# Mode-coupling chatter of a polishing head at constant friction coefficient

**Conventions.** A head of mass $m$ translates without rotating and presses a coupon against a moving pad. The coordinate $x$ points along the pad velocity and $y$ points from the head into the pad. Both are measured from the state of steady sliding. The same mass $m$ moves in both directions, and there is no damping. The friction coefficient $\mu>0$ is constant, so it does not fall with sliding speed. The pad moves faster than the head at all times considered, and contact is never lost. "Flutter" means an oscillation whose amplitude grows exponentially; in a polishing head it is chatter.

## Problem 1. Equations of motion

The suspension of the head has tangential stiffness $k_1$, normal stiffness $k_s$ and cross-stiffness $k_c>0$. Its elastic energy is positive for every nonzero displacement. The contact adds a normal stiffness $k_n$. Derive the linear equations of motion.

### Solution

The suspension exerts the forces $-k_1x-k_cy$ along $x$ and $-k_cx-k_sy$ along $y$.

Moving the head into the pad by $y$ raises the normal load from $N_0$ to $N=N_0+k_ny$. The pad pushes back on the head with the additional force $-k_ny$.

The pad overtakes the head, so friction pulls the head along $+x$ with the force $\mu N=\mu N_0+\mu k_ny$. The constant part $\mu N_0$ is balanced in steady sliding and drops out. With the total normal stiffness $k_2=k_s+k_n$,

$$m\ddot x+k_1x+(k_c-\mu k_n)\,y=0,\qquad m\ddot y+k_cx+k_2y=0 .$$

The stiffness matrix is therefore

$$K=\begin{pmatrix}k_1&k_c-\mu k_n\\ k_c&k_2\end{pmatrix}.$$

Friction changes one off-diagonal element and leaves the other as it was, so $K$ is not symmetric. The head velocity $\dot x$ does not appear in the friction force, because $\mu$ is constant and the sliding direction does not reverse.

Positive suspension energy requires $k_1>0$ and $k_1k_s>k_c^2$. Since $k_2>k_s$, it follows that $k_1k_2>k_c^2$.

## Problem 2. Frequencies and growth rate

Insert motions proportional to $e^{pt}$. Find the values $\lambda=-mp^2$ and decide when they lead to growth. For the growing case, give the growth rate $\sigma$ and the angular frequency $\omega$.

### Solution

The equations become $(K-\lambda)\,(x,y)^T=0$. A nonzero solution requires

$$\lambda^2-(k_1+k_2)\lambda+k_1k_2-k_c(k_c-\mu k_n)=0 .$$

Hence

$$\lambda=\frac{k_1+k_2}{2}\pm\frac12\sqrt{\Delta},\qquad \Delta=(k_1-k_2)^2+4k_c(k_c-\mu k_n).$$

**Case $\Delta>0$.** Both roots are real. Their sum $k_1+k_2$ is positive. Their product $k_1k_2-k_c^2+\mu k_nk_c$ is positive too, by the inequality of Problem 1. Both roots are then positive, every $p$ is imaginary, and the motion is a sum of two oscillations of constant amplitude.

**Case $\Delta<0$.** Write $\bar k=(k_1+k_2)/2$ and $q=\tfrac12\sqrt{-\Delta}$, so that $\lambda=\bar k\pm iq$. Take $p=\sigma+i\omega$ with $\sigma,\omega>0$. Then

$$\lambda=-mp^2=m(\omega^2-\sigma^2)-2im\sigma\omega ,$$

which belongs to the root $\bar k-iq$. Comparing parts gives $m(\omega^2-\sigma^2)=\bar k$ and $2m\sigma\omega=q$. The modulus gives $m(\omega^2+\sigma^2)=\sqrt{\bar k^2+q^2}$. Therefore

$$\sigma^2=\frac{\sqrt{\bar k^2+q^2}-\bar k}{2m},\qquad \omega^2=\frac{\sqrt{\bar k^2+q^2}+\bar k}{2m}.$$

Since $q>0$, $\sigma$ is positive and the motion flutters.

**Case $\Delta=0$.** The two roots merge at $\bar k$. Because $k_c\neq0$, the matrix $K-\bar k$ is not zero, so there is a vector $w$ with $v=(K-\bar k)w\neq0$. The Cayley–Hamilton theorem gives $(K-\bar k)v=0$. With $\Omega^2=\bar k/m$, the equations of motion are solved by

$$\begin{pmatrix}x\\y\end{pmatrix}=w\cos\Omega t-\frac{v}{2m\Omega}\,t\sin\Omega t .$$

The amplitude grows in proportion to time. This is the border between bounded motion and exponential growth.

## Problem 3. The threshold

(a) Find the friction coefficient $\mu_c$ above which the head flutters.

(b) Show that $\mu_c$ cannot lie below $|k_1-k_2|/k_n$, whatever the value of $k_c>0$.

(c) The pad now runs in the opposite direction past the same head. When is steady sliding stable?

### Solution

(a) Flutter requires $\Delta<0$, that is $4k_c(\mu k_n-k_c)>(k_1-k_2)^2$. Division by $4k_c>0$ keeps the direction of the inequality:

$$\boxed{\;\mu>\mu_c=\frac{1}{k_n}\left[k_c+\frac{(k_1-k_2)^2}{4k_c}\right]\;}$$

The mass does not enter the threshold. It enters $\sigma$ and $\omega$.

(b) Let $D=|k_1-k_2|$. Completing the square gives

$$k_c+\frac{D^2}{4k_c}=D+\frac{(2k_c-D)^2}{4k_c}\ \ge\ D .$$

Division by $k_n$ proves the claim. For $D>0$, equality holds at $k_c=D/2$. A small cross-stiffness raises the threshold through the second term of $\mu_c$, and a large one raises it through the first.

(c) With $x$ still pointing in the old direction, friction now acts along $-x$, and $\mu$ is replaced by $-\mu$. Then $\Delta=(k_1-k_2)^2+4k_c(k_c+\mu k_n)$ is positive, so both roots $\lambda$ are real and flutter is excluded. Their sum is positive. Both are positive if their product is, which requires

$$k_1k_2>k_c(k_c+\mu k_n).$$

If this inequality is reversed, one $\lambda$ is negative and the head departs from steady sliding without oscillating.

## Problem 4. The source of the energy

The friction coefficient is constant, yet the oscillation gains energy. Calculate the work of the friction force over one closed cycle $x=X\cos\omega t$, $y=Y\cos(\omega t+\varphi)$ with $X,Y>0$. Then find the sign of $\sin\varphi$ in the growing mode.

### Solution

The constant force $\mu N_0$ does no net work over a closed cycle. The varying part does the work

$$W=\oint\mu k_n\,y\,dx=-\mu k_nXY\int_0^{2\pi}\cos(u+\varphi)\sin u\,du=\pi\mu k_nXY\sin\varphi .$$

It is positive when $y$ leads $x$, with $0<\varphi<\pi$. The load is then higher on average while the head moves with the friction force than while it moves against it.

In the growing mode the second equation of motion gives $k_cx=(\lambda-k_2)y$ for the complex amplitudes, with $\lambda=\bar k-iq$. The imaginary part of $x/y$ is $-q/k_c<0$, so that of $y/x$ is positive and $\sin\varphi>0$. The growing mode thus circulates in the sense in which friction feeds energy into a closed cycle.

Below the threshold $\lambda$ is real. In each mode $x$ and $y$ then move in phase or in antiphase, $\sin\varphi=0$, and friction does no net work.

## Problem 5. A tilted suspension

The suspension has two perpendicular principal axes with stiffnesses $k_a>k_b>0$. The stiff axis points along $(\cos\theta,\sin\theta)$ in the $(x,y)$ plane, with $0<\theta<\pi/2$.

(a) Express $\mu_c$ by $\theta$ and the ratio $r=(k_a-k_b)/k_n$.

(b) For a given $\mu$, find the tilts at which the head flutters.

(c) Find the ratios $r$ for which no tilt in the stated range gives flutter.

### Solution

(a) Rotating the diagonal stiffness matrix gives

$$k_1=k_a\cos^2\theta+k_b\sin^2\theta,\quad k_s=k_a\sin^2\theta+k_b\cos^2\theta,\quad k_c=(k_a-k_b)\sin\theta\cos\theta .$$

Hence $k_c=\tfrac12k_nr\sin2\theta$ and $k_1-k_2=k_n(r\cos2\theta-1)$. Insertion into the threshold yields

$$\mu_c=\frac{r^2\sin^22\theta+(r\cos2\theta-1)^2}{2r\sin2\theta}=\frac{C-\cos2\theta}{\sin2\theta},\qquad C=\frac12\left(r+\frac1r\right).$$

Since $C\ge1$, the threshold obeys $\mu_c\ge(1-\cos2\theta)/\sin2\theta=\tan\theta$, with equality at $r=1$.

(b) As $\sin2\theta>0$, the condition $\mu>\mu_c$ reads $\cos2\theta+\mu\sin2\theta>C$. With $\psi=\arctan\mu$ this is

$$\sqrt{1+\mu^2}\,\cos(2\theta-\psi)>C .$$

If $C<\sqrt{1+\mu^2}$, the head flutters for

$$\frac{\psi-\delta}{2}<\theta<\frac{\psi+\delta}{2},\qquad \delta=\arccos\frac{C}{\sqrt{1+\mu^2}} .$$

Because $C\ge1$, $\delta\le\psi$. The whole window lies in the allowed range of $\theta$ and below $\theta=\psi$.

(c) The window is absent when $C\ge\sqrt{1+\mu^2}$, which is equivalent to $\tfrac12|r-1/r|\ge\mu$. Solving the quadratic equation at equality gives

$$r\ge\mu+\sqrt{1+\mu^2}\qquad\text{or}\qquad r\le\sqrt{1+\mu^2}-\mu .$$

At equality one tilt remains on the border $\Delta=0$, so a design needs the strict inequality.

## Problem 6. Benchtop head with a sapphire coupon

A round sapphire coupon is fixed to the head with its $c$ axis along $y$. The model system has these data:

| Quantity | Value | Status |
|---|---|---|
| coupon diameter $d$ | 25 mm | given |
| coupon thickness $t_c$ | 0.5 mm | given |
| pad thickness $h$ | 1.5 mm | given |
| tilt $\theta$ of the stiff axis | 15° | given |
| pad modulus $M$ for compression without lateral strain | 12 MPa | assumed |
| principal stiffness $k_a$ | 7000 N/mm | assumed |
| principal stiffness $k_b$ | 2000 N/mm | assumed |
| moving mass $m$, coupon included | 2 kg | assumed |
| friction coefficient $\mu$ | 0.4 | assumed |

The elastic constant of sapphire along the $c$ axis is $C_{33}=$ 500.9 GPa (compiled value, Oses 2018). Treat coupon and pad as massless springs in series, each compressed uniformly over the coupon area without lateral strain.

(a) Find the contact stiffness.

(b) Decide whether the head flutters, and find its frequency and growth rate.

(c) Find three separate changes that remove the flutter.

### Solution

**(a) Contact stiffness.** The area is $A=\pi d^2/4$. Without lateral strain, the axial stress in the coupon is $C_{33}$ times the axial strain. The two spring constants are

$$k_{\rm pad}=\frac{MA}{h},\qquad k_{\rm coupon}=\frac{C_{33}A}{t_c},\qquad k_n=\frac{k_{\rm pad}k_{\rm coupon}}{k_{\rm pad}+k_{\rm coupon}} .$$

The pad gives 3930 N/mm and the coupon 4.92 × 10⁸ N/mm. The series stiffness is $k_n=$ 3930 N/mm. The compliance of the coupon lowers it by the fraction $k_{\rm pad}/(k_{\rm pad}+k_{\rm coupon})=$ 8.0 × 10⁻⁶ relative to a rigid coupon. In this model the pad sets the contact stiffness.

**(b) Stability.** The formulas of Problem 5 give:

- $k_1=$ 6670 N/mm
- $k_2=k_s+k_n=$ 6260 N/mm
- $k_c=$ 1250 N/mm

The threshold is

$$\mu_c=\frac{1}{k_n}\left[k_c+\frac{(k_1-k_2)^2}{4k_c}\right],$$

with the value 0.327. The assumed friction coefficient 0.4 exceeds it, so the model head flutters although its friction does not fall with speed.

For the growth, $\bar k=$ 6460 N/mm and $q=\sqrt{k_c(\mu k_n-k_c)-(k_1-k_2)^2/4}=$ 600 N/mm. Problem 2 then gives:

- frequency $\omega/2\pi=$ 286 Hz
- growth rate $\sigma=$ 83.4 s⁻¹
- time for growth by a factor $e$: $1/\sigma=$ 12.0 ms

**(c) Remedies.** Each change below is made alone, with the other data kept.

1. **Change the tilt.** The ratio is $r=$ 1.27, so $C=$ 1.029. The flutter window of Problem 5 runs from 2.34 to 19.5 degrees and contains the present tilt. A tilt above the upper edge and below 90° removes the flutter.

2. **Stiffen the stiff axis.** No tilt between 0 and 90° gives flutter if $r>\mu+\sqrt{1+\mu^2}=$ 1.48. This requires

$$k_a>k_b+k_n\left(\mu+\sqrt{1+\mu^2}\right),$$

   which is 7800 N/mm, compared with the present 7000 N/mm.

3. **Reverse the pad.** Flutter is then excluded by Problem 3(c). The remaining condition compares $k_1k_2=$ 4.17 × 10⁷ N²/mm² with $k_c(k_c+\mu k_n)=$ 3.53 × 10⁶ N²/mm². The first is larger, so steady sliding is stable in the reversed direction.

The threshold, the growth rate and the three remedies rest on the assumed parameters and belong to this model head.

The first two remedies, changing the tilt and stiffening the stiff axis, can be read from the threshold $\mu_c$ plotted against $\theta$ for the present $k_a=$ 7000 N/mm and for the limiting value 7800 N/mm, with $k_b=$ 2000 N/mm and $k_n=$ 3930 N/mm held fixed. The head flutters where a curve lies below the line of the assumed $\mu=$ 0.4. The present curve does so between 2.34 and 19.5 degrees, while the limiting curve only touches the line.

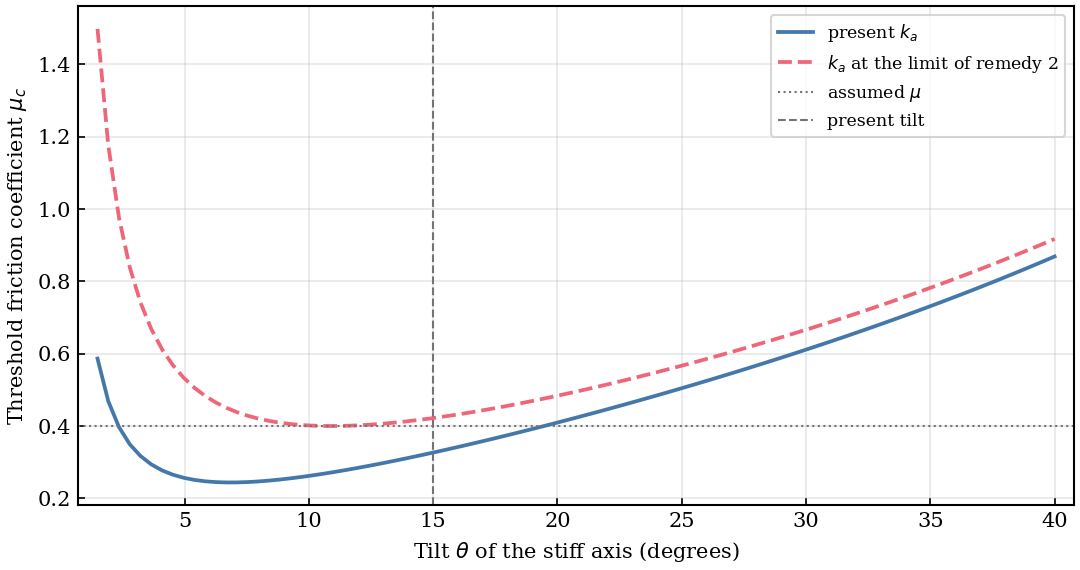

